## Noise inflation of the double-EWMA controller in a two-state etch model

**Student:** A second exponentially weighted moving average (EWMA) is supposed to remove the offset caused by drift. Why should it make the scatter of the etch depth worse?

**Lecturer:** Because it also responds to noise. Take a model of a deep silicon etch in which wafer $t$ is etched for a time $u(t)$ and reaches the depth

$$y(t)=c+\delta\,t+b\,u(t)+\varepsilon(t).$$

Here $c$ is a constant, $\delta$ an additive drift per run and $b$ the constant true gain. The noise $\varepsilon$ is white: it has zero mean and variance $s^2$, and is uncorrelated between runs. The depth is read without error before the next wafer starts.

The controller works with a model gain $b_0$, a level estimate $a$ and a drift estimate $D$, both started from fixed values. With target $T$ and error $e(t)=y(t)-T$, it sets

$$u(t)=\frac{T-a(t-1)-D(t-1)}{b_0}$$

and then updates with the weights $L_1$ and $L_2$:

$$a(t)=a(t-1)+D(t-1)+L_1e(t),\qquad D(t)=D(t-1)+L_2e(t).$$

**Student:** That is too many quantities to solve by hand.

**Lecturer:** Two states carry all of it. Let $x(t)=e(t)-\varepsilon(t)$ be the error the wafer would have without its own noise, and let $v(t)=\delta-(b/b_0)D(t-1)$ be the drift not yet learned. From one run to the next, the forecast $a+D$ rises by $D(t-1)+(L_1+L_2)e(t)$. With $p=L_1b/b_0$, $q=L_2b/b_0$ and $g=p+q$, this gives

$$x(t+1)=x(t)+v(t)-g\,e(t),\qquad v(t+1)=v(t)-q\,e(t). \tag{1}$$

Substituting $e=x+\varepsilon$ turns these into

$$\begin{pmatrix}x\\ v\end{pmatrix}_{t+1}=A\begin{pmatrix}x\\ v\end{pmatrix}_{t}-\begin{pmatrix}g\\ q\end{pmatrix}\varepsilon(t),\qquad A=\begin{pmatrix}1-g&1\\ -q&1\end{pmatrix}.$$

**Student:** The drift has vanished from the equations, but that does not show that the error settles.

**Lecturer:** For that we need the eigenvalues of $A$, the roots of

$$P(z)=z^2-(2-p-q)z+(1-p).$$

By the Jury criterion, both lie inside the unit circle if and only if $|1-p|<1$, $P(1)=q>0$ and $P(-1)=4-2p-q>0$. Together these conditions read

$$p>0,\qquad q>0,\qquad 2p+q<4. \tag{2}$$

Under (2) the means of $x$ and $v$ decay to zero for any $\delta$, so the offset disappears. Their second moments approach steady values.

### Three moments in closed form

**Student:** But $e$ is fed back into the state. You cannot treat the two as uncorrelated.

**Lecturer:** I keep that correlation. The state at run $t$ is built from earlier noise, so it is uncorrelated with the fresh $\varepsilon(t)$. Write the steady averages as $X=\langle x^2\rangle$, $C=\langle xv\rangle$, $W=\langle v^2\rangle$ and $V=\langle e^2\rangle$. Then

$$\langle xe\rangle=X,\qquad \langle ve\rangle=C,\qquad V=X+s^2.$$

Square each equation in (1), also multiply the two together, and average:

$$\begin{aligned}
W&=W-2qC+q^2V,\\
C&=C+W-qX-(g+q)C+gqV,\\
X&=X+W+2C-2gX-2gC+g^2V.
\end{aligned}$$

The first line gives $C=qV/2$. The second then gives $W=qX-pqV/2$. The third becomes $(2p+q)X=(p^2+pq/2+q)V$, so

$$X=\left(\frac p2+\frac{q}{2p+q}\right)V,\qquad W=\frac{q^2V}{2p+q}.$$

Finally, $V-X=s^2$ fixes the output variance:

$$\boxed{V=\frac{2s^2(2p+q)}{p\,(4-2p-q)}} \tag{3}$$

**Student:** How large is that for the etch?

**Lecturer:** Take $p=0.5$ and $q=0.2$. With an assumed true gain of 50 nm/s and an assumed model gain of 40 nm/s, the weights are $L_1=0.40$ and $L_2=0.16$. In units of $s^2$, the moments are $X=0.714$, $C=0.171$ and $W=0.0571$, and $V=1.714$. For an assumed noise of $s=100$ nm, the model's depth has a standard deviation of 131 nm.

### Comparison with the general statement

**Student:** Perhaps the inflation is an accident of your two states. Could another linear controller avoid it?

**Lecturer:** Take any stable, linear, time-invariant loop with finitely many states, whose corrections act from the next run on. Its response to the noise is $e(t)=\sum_{j\ge0}h_j\,\varepsilon(t-j)$, with $h_0=1$. Define the transfer function $H(z)=\sum_{j\ge0}h_jz^{-j}$. White noise and Parseval's theorem give

$$\frac{V}{s^2}=\sum_{j\ge0}h_j^2=\frac1\pi\int_0^\pi\left|H(e^{i\omega})\right|^2d\omega. \tag{4}$$

The drift enters at the same place as the noise, so its long-run contribution to the error is

$$\sum_{j\ge0}h_j\,\delta\,(t-j)=\delta\,[\,tH(1)+H'(1)\,].$$

Removing it requires $H(1)=H'(1)=0$. The first condition says that the $h_j$ with $j\ge1$ add up to $-1$. They cannot all vanish, so $V>s^2$ for every such loop.

The two conditions together demand a double zero at $z=1$. Since $H\to1$ at large $z$, the denominator then has degree two or more. Two states are therefore the fewest that remove the offset.

**Student:** Then show me that your two states satisfy (4).

**Lecturer:** The $z$-transform of (1) gives

$$H(z)=\frac{(z-1)^2}{P(z)}.$$

For our $p$ and $q$, the poles are $\lambda=0.650+0.278\,i$ and its complex conjugate $\bar\lambda$. The residue at $\lambda$ is

$$\rho=\frac{(\lambda-1)^2}{\lambda-\bar\lambda},$$

and partial fractions give $h_j=2\,\mathrm{Re}(\rho\lambda^{j-1})$ for $j\ge1$. The first three of these are −0.700, −0.410 and −0.183. One wafer etched too deep by chance thus shifts each of the next three toward shallower depth.

The squares form geometric series:

$$\sum_{j\ge0}h_j^2=1+\frac{2|\rho|^2}{1-|\lambda|^2}+2\,\mathrm{Re}\,\frac{\rho^2}{1-\lambda^2}.$$

The last two terms are 0.516 and 0.198, and the total is 1.714. Numerical evaluation of the integral in (4) gives 1.714. Both agree with (3).

### What the drift estimate costs

**Student:** So everything above $s^2$ is the price of removing the drift offset?

**Lecturer:** Part of it is already paid by a single EWMA. Set $L_2=0$ and $D=0$. Then $v=\delta$, and one state remains:

$$x(t+1)=(1-p)\,x(t)+\delta-p\,\varepsilon(t).$$

For $0<p<2$, its steady mean is $\delta/p$ and its variance is $ps^2/(2-p)$. Adding the fresh noise gives the output variance $V_1=2s^2/(2-p)$. At equal $p$, the price of the drift estimate is

$$V-V_1=\frac{4q\,s^2}{p\,(2-p)(4-2p-q)},$$

which is 0.381 $s^2$ here. In return, the mean square error loses the term $\delta^2/p^2$. The double EWMA therefore has the smaller mean square error when

$$|\delta|>s\sqrt{\frac{4pq}{(2-p)(4-2p-q)}}.$$

In our model this threshold is 30.9 nm per run. An assumed drift of −50 nm per run exceeds it in magnitude, with these results:

| Controller | Mean error (nm) | Variance divided by $s^2$ | Standard deviation (nm) | Root mean square error (nm) |
|---|---|---|---|---|
| Single EWMA | −100 | 1.33 | 115 | 153 |
| Double EWMA | 0 | 1.71 | 131 | 131 |

**Student:** Then I will make $q$ tiny. The offset still vanishes, and the price goes to zero.

**Lecturer:** You pay in settling time. Putting $z=1-\eta$ into $P(z)=0$ gives $\eta^2-(p+q)\eta+q=0$. To first order in $q$, one root is $\eta=q/p$, so that mode decays by a factor $1/\mathrm{e}$ in about $p/q$ runs. This time grows without bound as $q\to0$. At our setting, the envelope of both modes shrinks by the factor $|\lambda|=\sqrt{1-p}=0.707$ per run.

**Student:** And if the etch is faster than I thought when I chose the weights?

**Lecturer:** At fixed $L_1$, $L_2$ and $b_0$, multiplying $b$ by a factor $m$ multiplies both $p$ and $q$ by $m$. Equation (3) becomes

$$V=\frac{2s^2(2p+q)}{p\,[\,4-m(2p+q)\,]},$$

with $p$ and $q$ at their original values. The variance rises with $m$ and diverges at $m=4/(2p+q)=3.33$. In our model that is a true gain of 167 nm/s, at which an eigenvalue of $A$ reaches $-1$ and the stability condition (2) fails.

How quickly does the scatter grow on the way to that limit? The plot shows $V/s^2$ against $m$ for the original $p=0.5$ and $q=0.2$, together with the single EWMA's $V_1/s^2=2/(2-mp)$. Both lie above the level of the noise alone and rise gently near $m=1$, but the double EWMA is always the higher one and climbs steeply as $m$ approaches 3.33, just beyond the right edge.

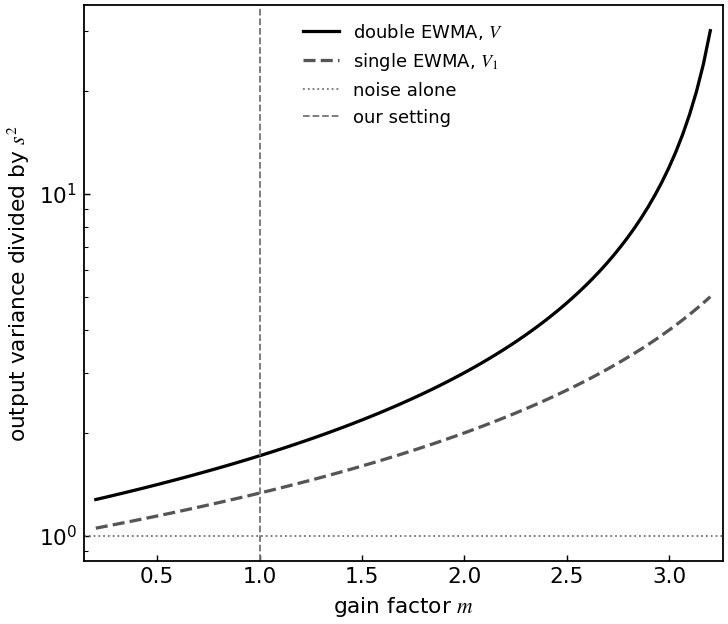

